# Appendix: The density-gradient profile at a hard wall, and why a fitted $r$ does not carry from 300 K to 77 K

## 1. Model and conventions

Electrons in n-type silicon fill the half-space $z>0$, and the insulator at $z=0$ is modelled as a hard wall. The electrostatic potential is constant (flat band), the electrons are in equilibrium and obey Boltzmann statistics, and their density far from the wall is $n_0$. The band is parabolic with $z$ as a principal axis. The effective mass along $z$ is an assumed parameter, $m=$ 0.9 free-electron masses, taken to be the same at both temperatures. All numbers below belong to this model.

With $s=\sqrt{n/n_0}$, the density-gradient equation is written in the convention

$$k_BT\ln s^2-\frac{\hbar^2}{2mr}\,\frac{s''}{s}=0,\qquad s(0)=0,\quad s(\infty)=1, \tag{A1}$$

where a prime denotes $d/dz$ and $r$ is the dimensionless fitting parameter. Two lengths are used throughout:

$$\ell^2=\frac{\hbar^2}{2mk_BT},\qquad L^2=\frac{\hbar^2}{2mrk_BT}=\frac{\ell^2}{r}. \tag{A2}$$

The length $\ell$ is fixed by mass and temperature, while $L$ also contains the fit. The subscripts w (warm) and c (cold) denote 300 K and 77 K.

The quantity sought is the electron density at the depth $d=$ 1.2 nm at 77 K.

## 2. An attempt that gives a wrong answer

**The result of this section is wrong.** Its first two steps are sound, and the third contains the error.

**Step 1: the profile.** Equation (A1) reads $L^2s''=s\ln s^2$. Multiplication by $2s'$ makes both sides total derivatives, because

$$\frac{d}{ds}\left(s^2\ln s^2-s^2\right)=2s\ln s^2 .$$

The integration constant follows from $s\to1$ and $s'\to0$ far from the wall:

$$L^2s'^2=1-s^2+s^2\ln s^2. \tag{A3}$$

The right-hand side has the derivative $2s\ln s^2<0$ for $0<s<1$ and vanishes at $s=1$, so it is positive in between. The rising solution is therefore

$$\frac zL=X(s),\qquad X(s)=\int_0^s\frac{dt}{\sqrt{1-t^2+t^2\ln t^2}}. \tag{A4}$$

**Step 2: the fit at 300 K.** A wave-mechanical calculation for the same model, given by (A7) below, yields $n(d)/n_0=$ 0.585 at 300 K. Equation (A4) reproduces this value at $z=d$ if $d/L_w=X(\sqrt{n(d)/n_0})=$ 1.17. With $\ell_w=$ 1.28 nm, this requires

$$r_w=\left(\frac{\ell_w}{d}\,X\right)^2,$$

which gives $r_w=$ 1.55.

**Step 3: the transfer to 77 K.** "In (A1) the parameter $r$ multiplies the mass. The mass is the same at both temperatures, so $r$ is the same too."

With this $r$, the length at 77 K becomes $L=$ 2.03 nm, so that $d/L=$ 0.591. Inversion of (A4) then gives

$n(d)/n_0=$ 0.248 at 77 K **(wrong)**.

## 3. The symptom

The answer exceeds an upper bound that follows directly from the wave functions. At a hard wall the states vary as $\sin kz$. The Boltzmann factor of the motion along $z$ is $\exp(-\hbar^2k^2/2mk_BT)=\exp(-\ell^2k^2)$, so the normalised weight of the wavenumbers $k>0$ is

$$w(k)=\frac{2\ell}{\sqrt\pi}\,e^{-\ell^2k^2}.$$

The motion parallel to the wall contributes a factor that does not depend on $z$. Hence

$$\frac{n(z)}{n_0}=\int_0^\infty 2\sin^2(kz)\,w(k)\,dk. \tag{A5}$$

The factor 2 makes the ratio tend to 1 far from the wall, where $\sin^2kz$ averages to one half. Since $\sin^2kz\le k^2z^2$ and the mean of $k^2$ is $1/(2\ell^2)$,

$$\frac{n(z)}{n_0}\le\frac{z^2}{\ell^2}. \tag{A6}$$

At 77 K, where $\ell_c=$ 2.53 nm, the bound at the depth $d$ is 0.226. The attempt claims 0.248, which is larger. No Boltzmann distribution over these states at 77 K can produce that density.

## 4. The faulty line

The faulty line is the inference in Step 3 that an unchanged mass implies an unchanged $r$.

The fit did not determine a property of the mass. It forced two curves of different shape to cross at one point, and the position of that point in scaled units is $d/\ell$. Cooling leaves $d$ unchanged but lengthens $\ell$ in proportion to $T^{-1/2}$. The ratio $d/\ell$ falls from 0.938 to 0.475, and the curves must now be made to cross at a different scaled point. This generally needs a different $r$.

## 5. The mended derivation

**The wave-mechanical density.** With $2\sin^2kz=1-\cos2kz$, the integral (A5) is a Gaussian integral:

$$\frac{n(z)}{n_0}=1-e^{-z^2/\ell^2}. \tag{A7}$$

**Near the wall.** As $s\to0$, the term $s^2\ln s^2$ vanishes and (A3) gives $s'\to1/L$. The density-gradient profile therefore starts as

$$n\simeq n_0\frac{z^2}{L^2}=r\,n_0\frac{z^2}{\ell^2}, \tag{A8}$$

whereas (A7) starts as $n_0z^2/\ell^2$. The leading terms agree for $r=1$ and for no other value. For $r=3$ the ratio of the density-gradient density to the wave-mechanical one tends to 3 as $z\to0$. This statement contains no temperature, so the wall value $r=1$ does carry from one temperature to another.

**Far from the wall.** Put $s=1-u$ with small $u$. The right-hand side of (A3) becomes $2u^2$ to leading order, so $Lu'=-\sqrt2\,u$ and

$$1-\frac{n}{n_0}\simeq2u\propto e^{-\sqrt2\,z/L}. \tag{A9}$$

The density-gradient tail is a simple exponential, while the tail of (A7) is the Gaussian $e^{-z^2/\ell^2}$. No constant $r$ turns one into the other.

**The fit at a given depth.** Let $\zeta=d/\ell$. Equating the two densities at $z=d$ requires $X(s)=d/L=\sqrt r\,\zeta$ with $s^2=1-e^{-\zeta^2}$. The fitted parameter is therefore

$$r(\zeta)=\left[\frac{X\!\left(\sqrt{1-e^{-\zeta^2}}\right)}{\zeta}\right]^2,\qquad \zeta^2=\frac{2mk_BT\,d^2}{\hbar^2}. \tag{A10}$$

Its two limits show that it is not a constant:

- For $\zeta\to0$, $X(s)\simeq s\simeq\zeta$, so $r\to1$.
- For $\zeta\to\infty$, $1-s\simeq\tfrac12e^{-\zeta^2}$. The integral (A4) grows as $-\ln(1-s)/\sqrt2\simeq\zeta^2/\sqrt2$, so $r\simeq\zeta^2/2=mk_BT\,d^2/\hbar^2$.

At a fixed depth, the fitted $r$ thus tends to 1 on cooling towards zero temperature and becomes proportional to $T$ in the opposite limit, within the premises of Section 1.

The plot below shows $r$ from (A10) against temperature at the fixed depths 0.60, 1.2 and 2.4 nm, with $m=$ 0.9 free-electron masses. Each curve rises from near 1 as the temperature increases, and the rise is steeper at greater depth. At $d=$ 1.2 nm, cooling from 300 K to 77 K lowers the fitted value from 1.55 to 1.19.

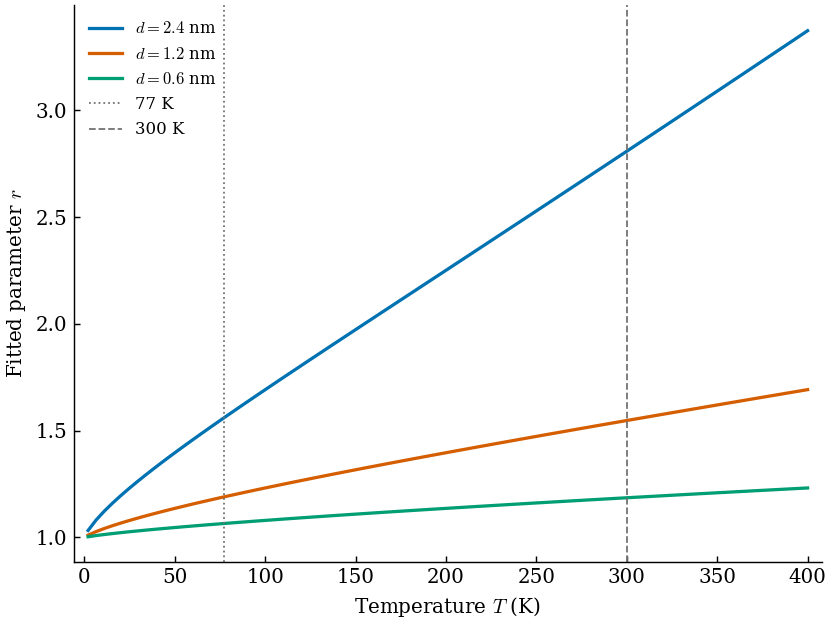

Equation (A10) also shows which transfer is allowed. The parameter depends on temperature and depth through $\zeta$ alone, so a value fitted at depth $d$ and temperature $T_w$ reproduces the density at temperature $T_c$ at the depth $d\sqrt{T_w/T_c}$. The value $r_w$ found in Step 2 is therefore correct at 77 K at a depth of 2.37 nm, and the attempt used it at 1.2 nm.

**The answer at 77 K.** Equation (A7) gives $n(d)/n_0=$ 0.202, which respects the bound (A6). The density-gradient profile passes through this value if $r$ is refitted by (A10):

| Temperature (K) | $\ell$ (nm) | $d/\ell$ | $n(d)/n_0$ from (A7) | $r$ from (A10) |
|---|---|---|---|---|
| 300 | 1.28 | 0.938 | 0.585 | 1.55 |
| 77 | 2.53 | 0.475 | 0.202 | 1.19 |

## 6. The size of the error at 77 K

The transferred parameter gives $n(d)/n_0=$ 0.248 instead of 0.202. The density at 1.2 nm is overestimated by 22.6 percent.

Nearer the wall the relative error tends to a different value. By (A8), the ratio of the density-gradient density to the wave-mechanical one approaches $r$ itself as $z\to0$. With the transferred parameter, this limit is 1.55.

The table compares four choices of $r$ at 77 K. The third column is the density at depth $d$ divided by the value from (A7), and the last is the same ratio in the limit $z\to0$.

| Choice of $r$ | $n(d)/n_0$ | Ratio at $d$ | Ratio as $z\to0$ |
|---|---|---|---|
| $r=1$, matched at the wall | 0.176 | 0.870 | 1 |
| $r=$ 1.19, refitted at 77 K | 0.202 | 1 | 1.19 |
| $r=$ 1.55, carried over from 300 K | 0.248 | 1.23 | 1.55 |
| $r=3$ | 0.394 | 1.95 | 3 |

The refitted parameter removes the error at the depth $d$, but the ratio of the densities then tends to 1.19 as $z\to0$. The choice $r=1$ makes this limit 1 but underestimates the density at $d$. A fitted $r$ must therefore be quoted with both the temperature and the depth of the fit, or with their combination $\zeta=d/\ell$.